# How a classical accumulation layer responds to charge, temperature and insulator

## Question and premises

I take an electron accumulation layer in silicon as the active region of a capacitor phase shifter, at a temperature of 360 K and a sheet density $n_\mathrm{2D}$ of 2 × 10¹² cm⁻². I want the sign and size of the change in its thickness and in its optical phase shift when I

- **A:** halve the sheet density;
- **B:** heat the layer to 420 K at fixed charge;
- **C:** raise the static permittivity of the semiconductor at fixed charge;
- **D:** double the insulator thickness, first at fixed charge and then at fixed gate voltage.

The semiconductor fills $x>0$ and meets the insulator at $x=0$. The electrons are in equilibrium and obey Boltzmann statistics. Their density $N(x)$ follows the local potential, with no quantization of the motion normal to the interface. By strong accumulation I mean that I drop dopants and holes from the space charge and let field and density vanish as $x\to\infty$. All results below belong to this classical model.

I write $e$ for the elementary charge, $k$ for Boltzmann's constant and $Q=e\,n_\mathrm{2D}>0$ for the magnitude of the sheet charge. For the permittivity $\varepsilon_s$ I use 11.7 $\varepsilon_0$ (compiled value at 300 K, Ioffe Institute), and I assume that it does not change with temperature.

## The profile

Let $u(x)$ be the electron's potential energy in units of $kT$, with $u(0)=0$, and let $F$ be the field along $+x$. Then

$$N=N_s\exp(-u),\qquad u'=\frac{eF}{kT},\qquad \varepsilon_sF'=-eN .$$

These combine to $u''=-e^2N/(\varepsilon_skT)$. Multiplying by $u'$ and integrating inward from infinity gives $NkT=\varepsilon_sF^2/2$. Gauss's law fixes $\varepsilon_sF(0)=Q$, so that $u'=(eQ/\varepsilon_skT)\exp(-u/2)$. A second integration gives $\exp(u/2)=1+x/a$, and hence

$$N(x)=\frac{N_s}{(1+x/a)^2},\qquad a=\frac{2\varepsilon_skT}{eQ},\qquad N_s=\frac{n_\mathrm{2D}}{a}=\frac{Q^2}{2\varepsilon_skT}.$$

The fraction of the sheet within a depth $X$ is

$$\frac{1}{n_\mathrm{2D}}\int_0^X N\,dx=\frac{X}{X+a}.$$

Half the sheet therefore lies within $a$ of the insulator, and nine tenths within $9a$. The first moment per carrier up to $X$ is $a[\ln(1+X/a)-X/(X+a)]$, which grows without bound. So $a$ is the median depth, and the profile has no finite mean depth.

In my starting state $a$ is 2.01 nm and $N_s$ is 9.97 × 10¹⁸ cm⁻³. The Boltzmann occupation of a band-edge state is $N/N_c$, where $N_c$ is the effective density of states. With an assumed $N_c$ of 4 × 10¹⁹ cm⁻³ at the starting temperature, this occupation peaks at 0.25 at the interface.

## What the mode sees

I assume an index change proportional to $N(x)$ and a mode intensity that falls into the semiconductor as $\exp(-x/L)$, with an assumed $L$ of 100 nm. To first order in the index change, the magnitude of the carrier-induced phase is

$$\Phi=C\int_0^\infty N\exp(-x/L)\,dx=C\,n_\mathrm{2D}\,\eta(s),\qquad s=\frac aL .$$

I hold the optical factor $C$ and the length $L$ fixed in every change, so that $\Phi$ responds through the carriers alone. Substituting $y=x/a$ and integrating by parts gives the overlap

$$\eta(s)=\int_0^\infty\frac{\exp(-sy)}{(1+y)^2}\,dy=1-s\exp(s)E_1(s),$$

where $E_1(s)=\int_s^\infty v^{-1}\exp(-v)\,dv$. The integrand decreases with $s$, so a thicker layer has a smaller overlap. The sensitivity

$$g=-\frac{d\ln\eta}{d\ln s}=\frac{1-\eta}{\eta}-s$$

is thus positive. In the starting state $\eta$ is 0.931 and $g$ is 0.0536. My rules for small changes are

$$d\ln a=d\ln T+d\ln\varepsilon_s-d\ln Q,$$

$$d\ln\Phi=(1+g)\,d\ln Q-g\,(d\ln T+d\ln\varepsilon_s).$$

To estimate finite changes, I treat these as power laws with the exponents frozen at their starting values.

## Predictions by reasoning

**A. Half the charge.** Less charge means a weaker field holding the electrons against the insulator, so the layer widens. The thickness doubles and $N_s$ falls to one quarter. I can rewrite the profile as

$$N(x)=\frac{2\varepsilon_skT}{e^2(x+a)^2},$$

in which the charge enters through $a$ alone. Halving $Q$ thus amounts to removing the slice $0<x<a$ and sliding the rest up to the interface. The density falls at every depth, while the coefficient of the $1/x^2$ tail stays the same. Both the carrier number and the overlap fall, so the phase must drop by more than half. The factor $2^{-(1+g)}$ predicts a drop of 51.8 %.

The same form tells me where a small added charge goes:

$$\frac{\partial N}{\partial n_\mathrm{2D}}=\frac{2a^2}{(x+a)^3}.$$

Its integral up to $X$ is $1-a^2/(X+a)^2$. Half of the modulated carriers therefore lie within $(\sqrt2-1)a$, which is 0.831 nm, closer to the interface than the median of the whole sheet.

**B. Heating.** The surface field $Q/\varepsilon_s$ is unchanged, but the electrons climb farther against it. The thickness grows in proportion to $T$, by 16.7 %, and $N_s$ falls as $1/T$. Since the sheet density is conserved, the old and new profiles must cross. Calling the new thickness $a_1$ and setting $a/(a+x)^2=a_1/(a_1+x)^2$, I find the crossing at $x=\sqrt{aa_1}$, here 2.17 nm. Carriers move from inside this depth to outside it, where the light is weaker. The scaling $\Phi\propto T^{-g}$ predicts a phase drop of 0.82 %.

**C. Higher permittivity.** I give a model semiconductor an assumed static permittivity of 14 $\varepsilon_0$. The same charge now produces a weaker field, so the layer widens, by 19.7 %. At fixed $Q$ the profile depends on $\varepsilon_s$ and $T$ through their product, so this change acts like heating. The scaling $\Phi\propto\varepsilon_s^{-g}$ predicts a phase drop of 0.96 %.

**D. Thicker insulator.** Neither the insulator's thickness $t$ nor its permittivity $\varepsilon_i$ appears in $N(x)$. At fixed charge, doubling $t$ therefore leaves $a$ and $\Phi$ unchanged.

At fixed gate voltage the charge has to adjust. I assume an ideal metal gate and a charge-free insulator with $t$ of 5 nm and $\varepsilon_i$ of 4 $\varepsilon_0$. The voltage across it, $V_i=Qt/\varepsilon_i$, starts at 0.452 V. At the interface the Fermi energy minus the band-edge energy is $kT\ln(N_s/N_c)$, so at fixed temperature

$$V_g=\frac{Qt}{\varepsilon_i}+\frac{kT}{e}\ln\frac{N_s}{N_c}+\text{const},\qquad \frac{dV_g}{dQ}=\frac{t}{\varepsilon_i}+\frac{a}{\varepsilon_s}.$$

The layer acts as a series capacitance $\varepsilon_s/a$ per unit area. Setting $dV_g=0$ while $t$ varies gives

$$\frac{d\ln Q}{d\ln t}=-\beta,\qquad \beta=\frac{V_i}{V_i+2kT/e}<1,$$

with $\beta$ equal to 0.879. The charge falls less than in inverse proportion to $t$, because a falling $N_s$ releases some voltage to the insulator. I expect the layer to widen by less than a factor of two. The factor $2^{-\beta(1+g)}$ predicts a phase drop of 47.4 %.

## Calculation

For D at fixed gate voltage, the ratio $q$ of new to old charge solves

$$V_i(2q-1)+\frac{2kT}{e}\ln q=0 .$$

The left side increases with $q$, is negative at $q=1/2$ and is positive at $q=1$. There is thus one root, and it lies between these values; I find 0.542. For each case I now evaluate $a$, $N_s$ and $\eta$ from the full formulas.

| Case | $a$ (nm) | $N_s$ (cm⁻³) | $\eta$ | Change of $\Phi$ (%) |
|---|---|---|---|---|
| Start, and D at fixed charge | 2.01 | 9.97 × 10¹⁸ | 0.931 | 0 |
| A: half the charge | 4.01 | 2.49 × 10¹⁸ | 0.888 | -52.3 |
| B: heated | 2.34 | 8.55 × 10¹⁸ | 0.923 | -0.87 |
| C: higher permittivity | 2.40 | 8.33 × 10¹⁸ | 0.922 | -1.02 |
| D: fixed gate voltage | 3.70 | 2.93 × 10¹⁸ | 0.894 | -48.0 |

Every sign agrees with my reasoning, and each estimated phase change lies within one percentage point of the calculated one. All four changes that act on the layer widen it and lower its peak density, but their optical effects differ. In B and C the carriers are redistributed over depths mostly small compared with $L$, and the relative change of the phase is less than a tenth of that of the thickness. In A and in D at fixed gate voltage carriers leave the layer, and the phase falls by a larger fraction than the charge does, because those that remain sit deeper in the mode's decaying intensity.

How much phase does a given widening of the layer cost? I plot the change of $\Phi$ against $a$, starting from 2.01 nm with $L$ held at 100 nm, and mark from left to right the cases B, C, D at fixed gate voltage, and A. Raising $\varepsilon_sT$ at fixed $Q$ lowers only the overlap, so doubling $a$ costs 4.6 % of the phase, whereas the same doubling at fixed $\varepsilon_sT$ also removes half the carriers and costs 52.3 %.

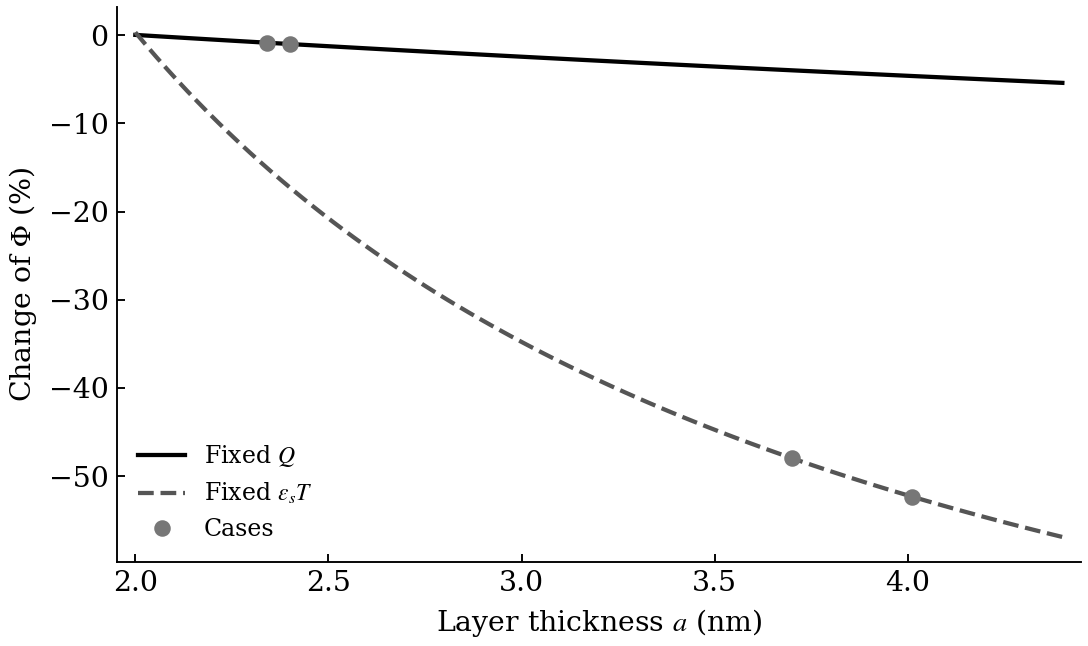

